Local-field correction as a Schur complement, and its sign

1. Premises and conventions

I want to express the static macroscopic dielectric function ε_M of a crystal through its microscopic dielectric matrix, and to fix the sign of the correction that the short-wavelength fields produce.

I use SI units, with elementary charge e > 0 and vacuum permittivity ε_vac. A potential U is the potential energy of an electron, and δn is a change of electron number density. An asterisk is complex conjugation, a dagger is the conjugate transpose, and |x|² = x†x. For a Hermitian matrix X, I write X ≥ 0 if x†Xx ≥ 0 for every x, and X ≥ 1 if x†Xx ≥ |x|² for every x. The latter is equivalent to all eigenvalues being at least 1.

Premise 1. The nuclei are fixed. The electrons occupy the eigenstates ψ_a, with energies E_a, of a Hermitian, lattice-periodic Kohn–Sham Hamiltonian H in a volume V with periodic boundary conditions. The label a includes band, wave vector and spin. The occupations are f_a = f(E_a), where f is differentiable and non-increasing, as the Fermi function is at positive temperature. I take the sums over states to converge.

Premise 2. The perturbation is static and is kept to first order. The electrons are in equilibrium in the total perturbing potential U at fixed chemical potential, so their one-particle density matrix is ρ = f(H + U).

Premise 3. I use the random-phase approximation (RPA): U is the external potential plus the Hartree potential of the induced density, and the exchange-correlation kernel is set to zero.

Premise 4. The wave vector q is neither zero nor a reciprocal lattice vector, so K_G = q + G is nonzero for every reciprocal lattice vector G. The vectors G are drawn from a finite set that contains G = 0. I enlarge this set in section 6.

Potentials and densities are expanded as

U(r) = Σ_G U_G exp(iK_G·r).

A real potential is such a wave plus its complex conjugate, and by linearity I can treat the two parts separately.

2. The independent-particle response is negative semidefinite

The density matrix commutes with H + U. Writing ρ = f(H) + δρ and keeping first order gives [H, δρ] + [U, f(H)] = 0. Between eigenstates a and b this reads

(E_a − E_b) δρ_ab = (f_a − f_b) U_ab.

For different energies I divide by E_a − E_b. Within a degenerate level I choose states that diagonalise U; each energy then shifts by U_aa and each occupation by f′(E_a) U_aa. Both cases are covered by

δρ_ab = −W_ab U_ab,  W_ab = −(f_a − f_b)/(E_a − E_b),  (1)

with W_ab = −f′(E_a) when E_a = E_b. Since f is non-increasing, every W_ab is real and non-negative.

Next I define M_ab(G) = ⟨a| exp(iK_G·r) |b⟩, so that U_ab = Σ_G′ M_ab(G′) U_G′. By Bloch's theorem M_ab vanishes unless the wave vectors of a and b differ by q, up to a reciprocal lattice vector. The induced density δn(r) = Σ_ab δρ_ab ψ_a(r) ψ_b(r)*, summed over spin, is therefore again a Bloch wave of wave vector q. Its Fourier components are

δn_G = (1/V) Σ_ab δρ_ab M_ab(G)*.

Inserting (1), I get δn_G = Σ_G′ χ⁰_GG′ U_G′ with

χ⁰_GG′ = −(1/V) Σ_ab W_ab M_ab(G)* M_ab(G′).  (2)

Exchanging G and G′ conjugates this expression, so χ⁰ is Hermitian. For any vector x,

x†χ⁰x = −(1/V) Σ_ab W_ab |Σ_G M_ab(G) x_G|² ≤ 0.  (3)

3. The symmetrised dielectric matrix

By Poisson's equation, the Hartree potential of δn has components v_G δn_G, where

v_G = e²/(ε_vac |K_G|²) > 0.

Let v be the diagonal matrix with these entries. Premise 3 says U = U_ext + vχ⁰U, or

(1 − vχ⁰) U = U_ext.  (4)

The product vχ⁰ need not be Hermitian, because v weights the rows and leaves the columns alone. I therefore take the positive diagonal square root √v and change variables to x = (√v)⁻¹U and x_ext = (√v)⁻¹U_ext. The component x_G is proportional to |K_G| U_G, so up to a common factor it is the amplitude of the longitudinal electric field at K_G. Equation (4) becomes

ε x = x_ext,  ε = 1 + P,  P = −√v χ⁰ √v.  (5)

This ε is the symmetrised dielectric matrix. P is Hermitian, and (3) applied to the vector √v x gives P ≥ 0. Hence

ε = ε† and ε ≥ 1.  (6)

In particular ε is invertible and its inverse is positive definite.

To define ε_M, I apply an external potential that consists of the G = 0 wave alone, and divide its amplitude by the G = 0 amplitude of the total potential. The factor √v at G = 0 cancels in this ratio, so

ε_M = U_ext,0/U_0 = x_ext,0/x_0 = 1/[ε⁻¹]_00.  (7)

The first form involves no symmetrisation, so the matrices in (4) and (5) give the same ε_M. The components with G ≠ 0 that appear in the total potential are the local fields. If I dropped them from (5), I would find x_ext,0/x_0 = ε_00. I therefore define the local-field correction as L = ε_00 − ε_M.

4. Block inversion

I split off the index G = 0. The number ε_00 is the head of the matrix. The column w, with entries w_G = ε_G0 for G ≠ 0, is one wing, and by Hermiticity the row w† is the other. The remaining block B, with entries ε_GG′ for G, G′ ≠ 0, is the body.

Applying (6) to vectors whose G = 0 entry vanishes shows that B is Hermitian with B ≥ 1. So B is invertible.

Let y be the column of the x_G with G ≠ 0. For the external potential of (7), equation (5) splits into

ε_00 x_0 + w†y = x_ext,0,
w x_0 + B y = 0.

The second line gives the local fields in terms of the macroscopic field:

y = η x_0,  η = −B⁻¹w.  (8)

Substituting into the first line gives (ε_00 − w†B⁻¹w) x_0 = x_ext,0. Comparison with (7) yields

ε_M = ε_00 − w†B⁻¹w
    = ε_00 − Σ_(G,G′≠0) ε_0G [B⁻¹]_GG′ ε_G′0.  (9)

The right side is the Schur complement of B in ε. Here B⁻¹ is the inverse of the body taken by itself. The three factors in the correction follow the three steps of the elimination: w couples the macroscopic field to the short wavelengths, B⁻¹ solves for their self-consistent response, and w† couples that response back to G = 0.

5. The two bounds

For the upper bound, let β_k be the eigenvalues of B and φ_k its orthonormal eigenvectors. Then

L = w†B⁻¹w = Σ_k |φ_k†w|²/β_k.  (10)

Every β_k is at least 1, and Σ_k |φ_k†w|² = |w|². Therefore

0 ≤ L ≤ |w|².  (11)

Thus ε_M ≤ ε_00. Since (10) is a sum of non-negative terms, equality holds if and only if the wing vanishes.

For the lower bound I need the positivity of the whole matrix P, because (11) does not compare L with the head. I set x_0 = 1, leave y free, and write x = (1, y). The quadratic form of ε is

Q(y) = x†εx = ε_00 + w†y + y†w + y†By.

Using Bη = −w, I expand

(y − η)†B(y − η) = y†By + y†w + w†y + w†B⁻¹w.

Subtracting this from Q and using (9) leaves

Q(y) = ε_M + (y − η)†B(y − η).  (12)

Since B is positive definite, Q has a unique minimum at y = η, and

ε_M = min over y of Q(y).  (13)

The physical local fields are thus the ones that minimise Q at fixed macroscopic field. The trial choice y = 0 gives Q = ε_00, which proves the upper bound a second time.

At the minimum, with x = (1, η), I insert ε = 1 + P and find

ε_M = 1 + |η|² + x†Px ≥ 1 + |η|².  (14)

Together, (11) and (14) give

1 ≤ ε_M ≤ ε_00.  (15)

If ε_M = 1, then (14) forces η = 0, hence w = 0 and ε_00 = ε_M = 1. Conversely, ε_00 = 1 forces ε_M = 1 by (15). So whenever the head exceeds 1, local fields can reduce the static RPA screening but cannot remove it. Equations (9) and (15) hold under premises 1 to 4, for every direction and size of q that premise 4 admits.

6. Two consequences

The first concerns the size of the set of vectors G. By (2) and (5), an element ε_GG′ does not depend on which other vectors are kept. A trial vector of a smaller set, padded with zeros, is then a trial vector of a larger set with the same Q. By (13), enlarging the set cannot raise ε_M. Along any nested sequence of sets, ε_M is non-increasing and bounded below by 1, so it converges. The limit obeys (15), and each truncated value is an upper bound on it.

The second is that (15) cannot be tightened from knowledge of the head alone. I take P = λuu†, with a real number λ and a column u = (u_0, u′), and put S = |u′|². Then

ε_00 = 1 + λ|u_0|²,  w = λu_0* u′,  B = 1 + λu′u′†.

Since Bu′ = (1 + λS)u′, equation (9) gives

L = λ²|u_0|² S/(1 + λS),
ε_M = 1 + λ|u_0|²/(1 + λS).  (16)

For λ > 0 and u_0 ≠ 0, I hold the head fixed and let S run from zero to infinity. Then ε_M takes every value from ε_00 down to, but excluding, 1.

The same example shows that Hermiticity does not suffice for the sign. If λS < −1 and u_0 ≠ 0, the matrix is still Hermitian, but its body has a negative eigenvalue and (16) gives L < 0. In the crystal this case is excluded by (3), that is, by the static limit together with occupations that do not increase with energy.

7. A layered model for graphite

Sections 4 to 6 rest on the form ε = 1 + P with P Hermitian and P ≥ 0. I can therefore apply them to a model response with that property.

I let the medium respond locally and isotropically to the total electric field F, with polarisation p(r) = ε_vac s(r) F(r) and a periodic, finite susceptibility s(r) ≥ 0. For an electron potential energy U the field is F = ∇U/e. The induced charge density is −e δn = −∇·p, so

δn = (ε_vac/e²) ∇·(s∇U).

I write s(r) = Σ_G s_G exp(iG·r). Each gradient supplies a factor i times a wave vector, and the response to the total potential becomes

χ⁰_GG′ = −(ε_vac/e²) (K_G·K_G′) s_(G−G′).

With the unit vectors k_G = K_G/|K_G|, equation (5) gives

ε_GG′ = δ_GG′ + (k_G·k_G′) s_(G−G′).  (17)

This is Hermitian because s is real. Moreover, x†Px is the cell average of

s(r) |Σ_G x_G k_G exp(iG·r)|²,

which is non-negative. The model therefore satisfies (6).

I put z along the c axis. A cell of AB graphite of height c contains two layers, which I treat as identical and uniform in the plane. The model's period is then d = c/2, and I set G₁ = 2π/d. For the local relative permittivity I assume

ε_loc(z) = 1 + s(z) = ε̄ + Δ cos(G₁z),  (18)

with two assumed parameters, the mean ε̄ and the modulation Δ > 0. The condition s ≥ 0 requires ε̄ − Δ ≥ 1.

Since s depends on z alone, vectors G with an in-plane component are uncoupled from those along z and drop out of (9). I keep the vectors of z component jG₁, with integers j from −N to N. The Fourier coefficients of (18) are ε̄ at j = 0 and t = Δ/2 at j = ±1. The matrix (17) is thus tridiagonal:

ε_jj = ε̄,  ε_(j,j+1) = ε_(j+1,j) = t k_j·k_(j+1).  (19)

The head is ε̄ for every direction of q. Any anisotropy of ε_M in this model therefore comes from the local-field correction. Removing j = 0 cuts the body into two disconnected chains, one with j > 0 and one with j < 0. The wing touches each chain at its first site, j = ±1.

8. Wave vector parallel to c

I take q along z with 0 < q < G₁. Then k_j points along +z for j ≥ 0 and along −z for j < 0. The two nonzero wing entries are +t at j = 1 and −t at j = −1. Each chain has N sites, with ε̄ on the diagonal and t beside it.

Let g_N be the element of the inverse of one chain at its first site. Equation (9) gives

L∥ = 2t² g_N,  ε_M∥ = ε̄ − 2t² g_N.  (20)

To find g_N, I apply (7) and (9) to the chain itself. Its head is ε̄, its wing has the single entry t, and its body is a chain of N − 1 sites. Hence

g_N = 1/(ε̄ − t² g_(N−1)),  g_0 = 0.  (21)

By section 6, ε_M∥ converges as N grows, and so does g_N. Its limit g solves t²g² − ε̄g + 1 = 0, so that 2t²g = ε̄ ∓ √(ε̄² − Δ²). In (20) the two roots give ε_M∥ = ±√(ε̄² − Δ²). The lower bound in (15) selects the positive one:

ε_M∥ = √(ε̄² − Δ²)  for N → ∞.  (22)

I check this in real space. With all fields along z, Gauss's law makes ε_loc F − F_ext independent of z. A nonzero constant is not a Bloch wave of wave vector q, so F = F_ext/ε_loc. The G = 0 amplitude of F is then that of F_ext times the average of 1/ε_loc over a period. With θ = G₁z,

1/ε_M∥ = (1/2π) ∫ dθ/(ε̄ + Δ cos θ) = 1/√(ε̄² − Δ²),

where the integral runs from 0 to 2π. This agrees with (22). For this direction, ε_M ≤ ε_00 says that the harmonic mean of ε_loc does not exceed its arithmetic mean.

9. Wave vector perpendicular to c

Now I take q in the plane of the layers and put κ = q/G₁. The unit vector k_j has in-plane component κ/√(κ² + j²) and z component j/√(κ² + j²). The cosine between neighbouring vectors is

C_j = k_j·k_(j+1) = [κ² + j(j + 1)]/√[(κ² + j²)(κ² + (j + 1)²)].  (23)

Both wing entries equal tC_0 = tκ/√(1 + κ²), and the two chains are mirror images of each other. Let γ_j be the first diagonal element of the inverse of the chain that runs from site j to site N. The argument that gave (21) now gives

γ_j = 1/(ε̄ − t² C_j² γ_(j+1)),  γ_(N+1) = 0,  (24)

and (9) becomes

L⊥ = 2t² γ_1 κ²/(1 + κ²),  ε_M⊥ = ε̄ − L⊥.  (25)

Each denominator in (24) is the Schur complement of a matrix ≥ 1, so it is at least 1 by (14). The right side of (24) therefore increases with C_j² γ_(j+1). Since C_j² ≤ 1, and since (21) is the same recursion with every C_j replaced by 1, induction from the far end of the chain gives γ_1 ≤ g_N. Comparing (25) with (20), I obtain

0 ≤ L⊥ ≤ L∥ κ²/(1 + κ²).  (26)

This holds for each N, and hence in the limit of large N. As q → 0 in the plane, the correction vanishes and ε_M⊥ tends to ε̄, whereas (22) is independent of q. The cause is the cosine in the wing. For small in-plane q the macroscopic field is nearly perpendicular to the local fields, which point nearly along c. For q along c they are collinear.

10. Numerical illustration

I take the compiled lattice constant c = 6.7076 Å of AB graphite (Lebedeva 2016). It gives d = 3.354 Å and G₁ = 1.873 Å⁻¹. For the assumed parameters I choose ε̄ = 6 and Δ = 5, so that ε_loc runs from 11 on a layer to 1 midway between layers. The dielectric values below belong to this model and are not measured properties of graphite.

For both directions I take q = 0.2 Å⁻¹, so κ = 0.107. Equations (20) and (21) give the parallel column, and (23) to (25) give the perpendicular one. The row N = 0 is the head alone.

N    ε_M, q ∥ c    ε_M, q ⊥ c
0    6.0000        6.0000
1    3.9167        5.9765
2    3.4790        5.9716
4    3.3298        5.9699
8    3.3167        5.9698

Both columns decrease with N, in agreement with section 6. The parallel column approaches the limit (22), which is 3.3166.

At N = 8, the smallest eigenvalue of the full matrix is 1.076 for q ∥ c and 1.301 for q ⊥ c, both above 1 as (6) requires. For q ∥ c the local fields (8) have |η|² = 0.809, so (14) demands ε_M∥ ≥ 1.81, which the table satisfies.

At the same N the corrections are L∥ = 2.683 and L⊥ = 0.03021. Their ratio, 0.01126, lies below the bound κ²/(1 + κ²) = 0.01127 of (26). From the common head ε_00 = 6, local fields thus lower the model's dielectric function by 44.7 % to 3.32 for q parallel to c, and by 0.50 % to 5.97 for q perpendicular to c. Both values lie between 1 and ε_00.

The bounds (15) hold for every modulation that the model admits, so I plot ε_M against Δ up to ε̄ − 1 = 5, with ε̄ = 6 and q = 0.2 Å⁻¹ held fixed. All curves start at the head and fall as Δ grows, only slightly for q perpendicular to c and strongly for q parallel to c. In the parallel case the truncations N = 1 and N = 2 lie above the limit (22), as section 6 requires, and the limit itself stays above 1.

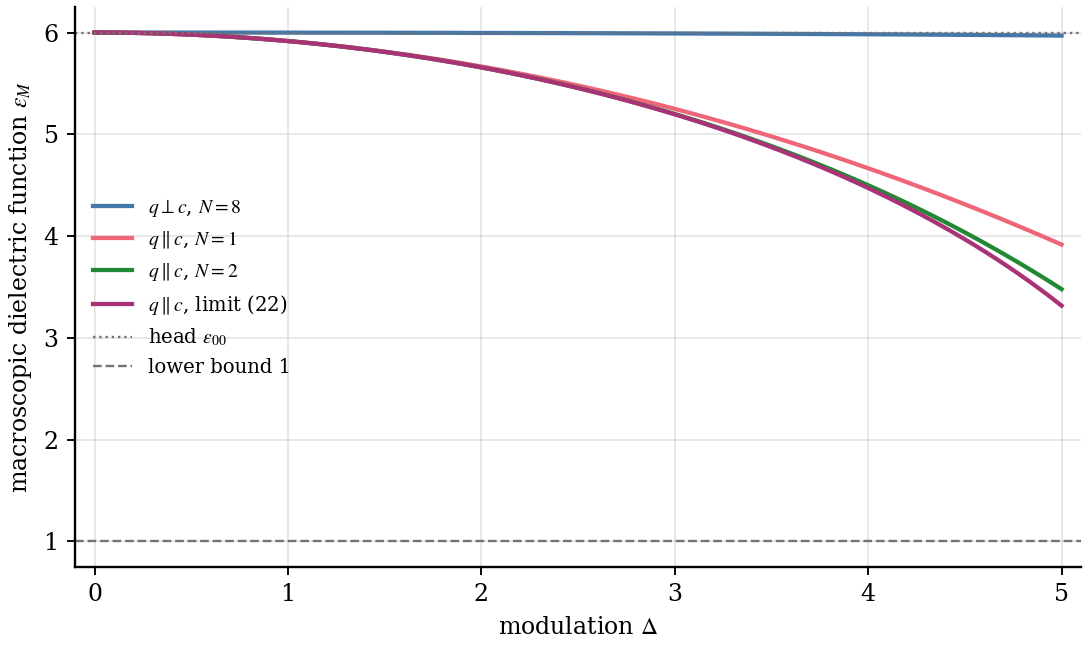

